# Bitline capacitance of greatest thermal signal-to-noise ratio

## 1. Statement

A one-transistor DRAM cell stores a bit on a capacitance $C_s$. A read connects it to a bitline of capacitance $C_b$, precharged to half the supply voltage $V_{DD}$. Let $s$ be the mean bitline deviation from $V_{DD}/2$ after the read has settled, and $\sigma^2$ the thermal variance of the bitline voltage. The read power ratio is

$$\rho=\frac{s^2}{\sigma^2}.$$

The premises of section 2 give

$$\rho=\frac{V_{DD}^2}{4kT}\,\frac{C_s^2C_b}{(C_s+C_b)^2}.$$

At fixed $C_s$, $V_{DD}$ and $T$ this is greatest at $C_b=C_s$, where

$$\rho_{\max}=\frac{C_sV_{DD}^2}{16\,kT}.$$

The derivation has three parts: the noise left by write and precharge, the mean and variance after charge sharing, and the maximisation.

## 2. Premises and conventions

**Voltages.** The storage node has voltage $V_s$ and the bitline $V_b$, both measured from ground. The second plate of the cell capacitor is at a constant, noiseless potential. That potential adds a constant to the stored charge and drops out of all charge differences.

**Capacitances.** $C_s$ and $C_b$ are independent of voltage. $C_b$ is the whole capacitance of the isolated bitline, without the cell.

**Switches.** A conducting switch is a linear resistance $R(t)$ at temperature $T$. It may vary in time, but does not depend on the voltage. It carries a classical Johnson noise current $i(t)$ of zero mean with

$$\langle i(t)\,i(t')\rangle=\frac{2kT}{R(t)}\,\delta(t-t').$$

This corresponds to a one-sided spectral density $4kT/R$ at constant $R$. An open switch carries no current. Opening or closing a switch injects no charge.

**Sequence.**

1. Write: the storage node is connected through a switch to a noiseless source at $V_{DD}$ (bit 1) or $0$ (bit 0), settles, and is isolated.
2. Precharge: the bitline is connected through another switch to a noiseless source at $V_{DD}/2$, settles, and is isolated.
3. Read: the access switch joins storage node and bitline until they have settled. The bitline voltage is then sampled at one instant.

There is no leakage between these steps. "Settled" denotes the limit in which $\int dt/(RC)$ is large without bound, with $C$ the capacitance that relaxes in the step.

**Detection.** The sampled voltage is compared with a noiseless reference at $V_{DD}/2$. The sense amplifier adds neither noise nor offset; section 8 relaxes this premise.

**Averages.** Angle brackets denote the average over many repetitions with the same stored bit. The ratio $\rho$ is a ratio of squared voltages, not of amplitudes.

## 3. Noise left on an isolated capacitor

Take a capacitor $C$ connected through $R(t)$ to a noiseless source $V_0$. Its voltage obeys

$$C\frac{dV}{dt}=\frac{V_0-V}{R}+i.$$

**Mean.** Averaging removes $i$. The difference $\langle V\rangle-V_0$ decays by the factor $\exp[-\int dt/(RC)]$, so the settled mean is $V_0$.

**Variance.** Let $v=V-\langle V\rangle$ and $u=\langle v^2\rangle$. During a short time $dt$,

$$v(t+dt)=v(t)\left(1-\frac{dt}{RC}\right)+\frac{dq}{C},$$

where $dq$ is the noise charge delivered in that time. By the premise on $i$, $dq$ has zero mean and variance $2kT\,dt/R$. It is independent of $v(t)$, which depends on earlier noise. Squaring, averaging and keeping first order in $dt$ gives

$$\frac{du}{dt}=-\frac{2}{RC}\left(u-\frac{kT}{C}\right).\tag{1}$$

The difference $u-kT/C$ decays by the factor $\exp[-2\int dt/(RC)]$. The settled variance is therefore

$$u=\frac{kT}{C}.\tag{2}$$

For constant $R$ the same value follows by summing the noise contributions, each damped by its age $\tau$:

$$u=\int_0^\infty\frac{2kT}{RC^2}\,e^{-2\tau/(RC)}\,d\tau=\frac{kT}{C}.$$

**Opening the switch.** The value (2) makes the right side of (1) vanish for every $R(t)$. A growing resistance thus leaves the variance at $kT/C$ while the switch opens. After isolation the charge is constant, and the variance stays frozen.

Applied to the first two steps of the sequence:

- Storage node: mean $V_{DD}$ or $0$, variance $kT/C_s$.
- Bitline: mean $V_{DD}/2$, variance $kT/C_b$.

The two fluctuations are independent, because they come from different switches and the settled values retain no memory of earlier voltages.

## 4. Mean signal after charge sharing

During the read, the current from storage node to bitline is

$$J=\frac{V_s-V_b}{R}+i,$$

and the node equations are

$$C_s\frac{dV_s}{dt}=-J,\qquad C_b\frac{dV_b}{dt}=J.\tag{3}$$

Their sum shows that $C_sV_s+C_bV_b$ is conserved. Dividing each by its capacitance and subtracting gives, for the difference $D=V_s-V_b$,

$$\frac{dD}{dt}=-\frac{1}{C_r}\left(\frac{D}{R}+i\right),\qquad C_r=\frac{C_sC_b}{C_s+C_b}.\tag{4}$$

$C_r$ is the series capacitance of the two nodes. The mean of $D$ decays to zero, so both nodes reach a common mean $V_f$. With initial mean storage voltage $V_{s0}$, charge conservation gives

$$(C_s+C_b)V_f=C_sV_{s0}+C_b\frac{V_{DD}}2.$$

Subtracting $(C_s+C_b)V_{DD}/2$ from both sides and dividing by $C_s+C_b$,

$$s=V_f-\frac{V_{DD}}2=\frac{C_s}{C_s+C_b}\left(V_{s0}-\frac{V_{DD}}2\right).$$

Inserting $V_{s0}=V_{DD}$ or $0$,

$$s=\pm\frac{V_{DD}}2\,\frac{C_s}{C_s+C_b}.\tag{5}$$

The plus sign belongs to bit 1, the minus sign to bit 0. Both bits have the same $s^2$.

## 5. Bitline noise after charge sharing

The read mixes the two frozen fluctuations and adds the noise of the access switch. Write

$$x_s=V_s-\langle V_s\rangle,\qquad x_b=V_b-\langle V_b\rangle,$$

and introduce the fluctuation of the total charge and that of the voltage difference:

$$q=C_sx_s+C_bx_b,\qquad z=x_s-x_b.$$

Solving for the bitline fluctuation,

$$x_b=\frac{q-C_sz}{C_s+C_b}.\tag{6}$$

Substitution confirms this: $q-C_sz=C_bx_b+C_sx_b$.

**Total charge.** $q$ is conserved by (3). Its variance is that of the initial state:

$$\langle q^2\rangle=C_s^2\frac{kT}{C_s}+C_b^2\frac{kT}{C_b}=kT(C_s+C_b).$$

**Voltage difference.** By (4), $z$ obeys the equation of a capacitor $C_r$ connected through $R$ to a source of zero voltage. The sign of $i$ does not affect its variance. Equation (1) therefore applies with $C=C_r$. The initial variance is

$$\langle z^2\rangle=\frac{kT}{C_s}+\frac{kT}{C_b}=\frac{kT}{C_r},$$

which is already the stationary value. It stays there throughout the read.

**Correlation.** Initially

$$\langle qz\rangle=C_s\frac{kT}{C_s}-C_b\frac{kT}{C_b}=0.$$

Since $q$ is constant and independent of the access noise, (4) gives $d\langle qz\rangle/dt=-\langle qz\rangle/(RC_r)$. The correlation remains zero.

**Result.** Squaring and averaging (6),

$$\sigma^2=\langle x_b^2\rangle=\frac{kT(C_s+C_b)+C_s^2\,kT/C_r}{(C_s+C_b)^2}.$$

With $C_s^2/C_r=C_s(C_s+C_b)/C_b$ this splits into two terms:

$$\sigma^2=\frac{kT}{C_s+C_b}+\frac{kT}{C_s+C_b}\,\frac{C_s}{C_b}=\frac{kT}{C_b}.\tag{7}$$

The first term comes from the conserved total charge, the second from charge that moves to and fro through the access switch. Their sum equals the variance of the isolated bitline before the read. It contains neither $C_s$ nor $R$.

**Matrix check.** Let $\Sigma$ be the covariance matrix of $(x_s,x_b)$. Equations (3) give $d\Sigma/dt=-A\Sigma-\Sigma A^{\mathsf T}+N$ with

$$A=\frac1R\begin{pmatrix}1/C_s&-1/C_s\\-1/C_b&1/C_b\end{pmatrix},$$

$$N=\frac{2kT}{R}\begin{pmatrix}1/C_s^2&-1/(C_sC_b)\\-1/(C_sC_b)&1/C_b^2\end{pmatrix}.$$

For $\Sigma=\mathrm{diag}(kT/C_s,\,kT/C_b)$ each of the products $A\Sigma$ and $\Sigma A^{\mathsf T}$ equals $N/2$. Hence $d\Sigma/dt=0$, in agreement with (7).

## 6. The ratio and its maximum

Dividing the square of (5) by (7),

$$\rho=\frac{V_{DD}^2C_s^2}{4(C_s+C_b)^2}\,\frac{C_b}{kT}=\frac{V_{DD}^2}{4kT}\,\frac{C_s^2C_b}{(C_s+C_b)^2}.\tag{8}$$

Set $x=C_b/C_s>0$. Then

$$\rho=\frac{C_sV_{DD}^2}{4kT}\,g(x),\qquad g(x)=\frac{x}{(1+x)^2}.\tag{9}$$

At fixed $C_s$, $V_{DD}$ and $T$ the prefactor is constant, so $g$ decides. Its derivative is

$$g'(x)=\frac{(1+x)-2x}{(1+x)^3}=\frac{1-x}{(1+x)^3}.$$

It is positive for $x<1$ and negative for $x>1$. A second route gives the bound without calculus:

$$\frac14-g(x)=\frac{(1+x)^2-4x}{4(1+x)^2}=\frac{(1-x)^2}{4(1+x)^2}\ge0,$$

with equality at $x=1$ and nowhere else. Therefore

$$C_b=C_s,\qquad \rho_{\max}=\frac{C_sV_{DD}^2}{16\,kT}.\tag{10}$$

At this point $|s|=V_{DD}/4$ and $\sigma^2=kT/C_s$; their ratio $s^2/\sigma^2$ reproduces (10).

**Restricted range.** Suppose $C_b$ must lie between $C_1$ and $C_2$. If $C_s$ lies in this interval, (10) applies. If $C_s<C_1$, the best choice is $C_1$; if $C_s>C_2$, it is $C_2$. Both follow from the sign of $g'$.

**What is held fixed matters.** At fixed $C_b$, (8) contains $C_s$ through $[C_s/(C_s+C_b)]^2$, which increases with $C_s$. There is then no maximum at finite $C_s$, and $\rho$ approaches $V_{DD}^2C_b/(4kT)$ from below.

## 7. Shape and energy balance

**Shape.** Relative to its maximum,

$$\frac{\rho}{\rho_{\max}}=\frac{4x}{(1+x)^2}=\frac{1}{\cosh^2\!\left(\tfrac12\ln x\right)}.\tag{11}$$

The curve is symmetric in $\ln x$: the capacitances $C_b$ and $C_s^2/C_b$ give the same ratio. Setting (11) equal to $1/2$ gives $x^2-6x+1=0$, hence $x=3\pm2\sqrt2$. At least half of the maximum is kept for

$$3-2\sqrt2\le\frac{C_b}{C_s}\le3+2\sqrt2.$$

**Two opposing trends.** For $x\to0$ the signal tends to $V_{DD}/2$ while $\sigma^2$ grows as $1/C_b$, so $\rho$ vanishes in proportion to $C_b$. For $x\to\infty$, $s^2$ falls as $1/C_b^2$ while $\sigma^2$ falls as $1/C_b$, so $\rho$ vanishes as $1/C_b$.

**Role of the access noise.** Keeping the first term of (7) alone would give

$$\rho_q=\frac{V_{DD}^2}{4kT}\,\frac{C_s^2}{C_s+C_b},$$

which decreases throughout with $C_b$. The maximum at finite $C_b$ thus depends on the second term, the charge exchanged through the access switch. At $C_b=C_s$ the two terms are equal.

The capacitance ratio $C_b/C_s$ is varied in the figure at fixed $C_s$, $V_{DD}$ and $T$, with $\rho$ and $\rho_q$ both divided by $\rho_{\max}$. The full ratio $\rho$ peaks at $C_b=C_s$ and falls off equally on both sides, whereas $\rho_q$ only decreases. The two curves approach each other at large $C_b$ and separate at small $C_b$, where the exchanged charge dominates the noise.

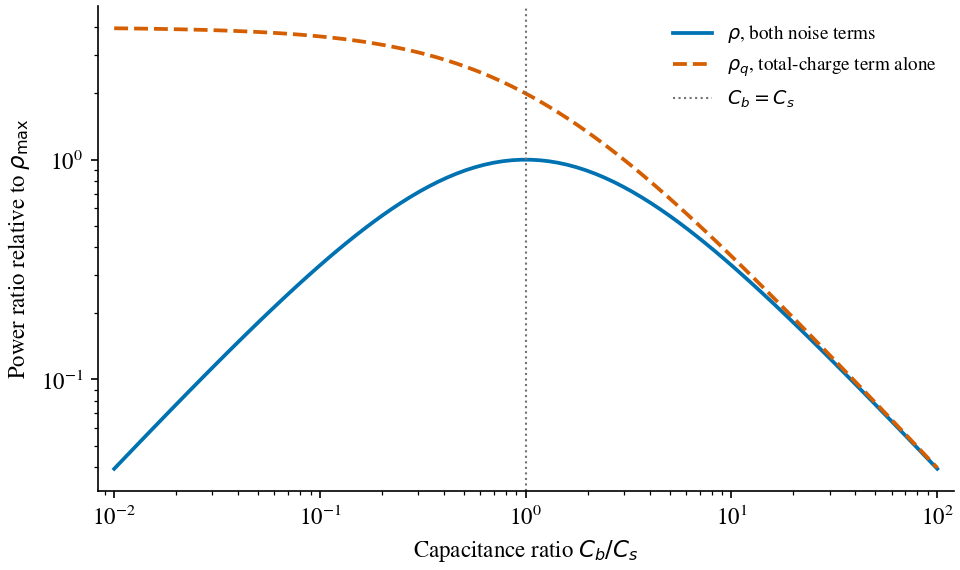

**Energy.** Define the excess energy of a node as $\tfrac12C(\langle V\rangle-V_{DD}/2)^2$. Before the read the cell holds

$$E_0=\frac12C_s\left(\frac{V_{DD}}2\right)^2=\frac{C_sV_{DD}^2}8.$$

After the read the bitline holds $E_b=\tfrac12C_bs^2$. Equation (7) then turns the power ratio into an energy ratio:

$$\rho=\frac{C_bs^2}{kT}=\frac{2E_b}{kT}.$$

The greatest $\rho$ is reached where the bitline receives the most excess energy. The mean current dissipates in the access switch, for constant $R$,

$$\int_0^\infty\frac{1}{R}\left(\frac{V_{DD}}2\right)^2e^{-2t/(RC_r)}\,dt=\frac12C_r\left(\frac{V_{DD}}2\right)^2.$$

At $C_b=C_s$, $C_r=C_s/2$ and the loss is $E_0/2$. The rest is shared equally, so $E_b=E_0/4$. This gives $\rho_{\max}=E_0/(2kT)$, which is (10) again.

## 8. Noise in the reference or amplifier

**Equal reference bitline.** Replace the noiseless reference by an independent bitline of the same $C_b$, precharged in the same way. Variances of independent voltages add in the difference, so the total is $2kT/C_b$. The ratio is halved at every $C_b$, and the maximum remains at $C_b=C_s$.

**Fixed added variance.** Let the amplifier instead contribute an independent input variance $w$ that does not depend on $C_b$. With $a=wC_s/(kT)$ the total variance is $(kT/C_b)(1+ax)$, and

$$\rho=\frac{C_sV_{DD}^2}{4kT}\,\frac{x}{(1+x)^2(1+ax)}.$$

The logarithmic derivative is

$$\frac1x-\frac2{1+x}-\frac a{1+ax}=\frac{1-x-2ax^2}{x(1+x)(1+ax)}.$$

The numerator decreases with $x$ from the value 1 and has one positive zero,

$$x=\frac{2}{1+\sqrt{1+8a}}.$$

This zero is the maximum. It equals 1 for $a=0$ and is smaller than 1 for $a>0$: a fixed added noise moves the best bitline capacitance below $C_s$.

## 9. Numerical illustration

Take a model cell with $C_s$ = 10 fF, $V_{DD}$ = 1.1 V and $T$ = 300 K. The bitline capacitance may be chosen from 5 to 50 fF, with the noiseless reference of section 2.

$C_s$ lies inside this range, so (10) gives the best value $C_b$ = 10 fF. There

- signal: $|s|=V_{DD}/4$ = 275 mV;
- noise: $\sigma=\sqrt{kT/C_s}$ = 0.644 mV;
- power ratio: $\rho_{\max}=C_sV_{DD}^2/(16kT)$ = 1.83 × 10⁵.

Equations (5), (7) and (8) give for four choices:

| $C_b$ (fF) | $\lvert s\rvert$ (mV) | $\sigma$ (mV) | $\rho$ | $\rho/\rho_{\max}$ |
|---|---|---|---|---|
| 5 | 367 | 0.910 | 1.62 × 10⁵ | 0.889 |
| 10 | 275 | 0.644 | 1.83 × 10⁵ | 1 |
| 20 | 183 | 0.455 | 1.62 × 10⁵ | 0.889 |
| 50 | 91.7 | 0.288 | 1.01 × 10⁵ | 0.556 |

The first and third rows have equal $\rho$, as the symmetry of (11) requires. From the second row to the last, the signal falls by a factor 3 and the noise by $\sqrt5$, so the power ratio falls by $9/5$. Over the whole range the ratio stays above half its maximum.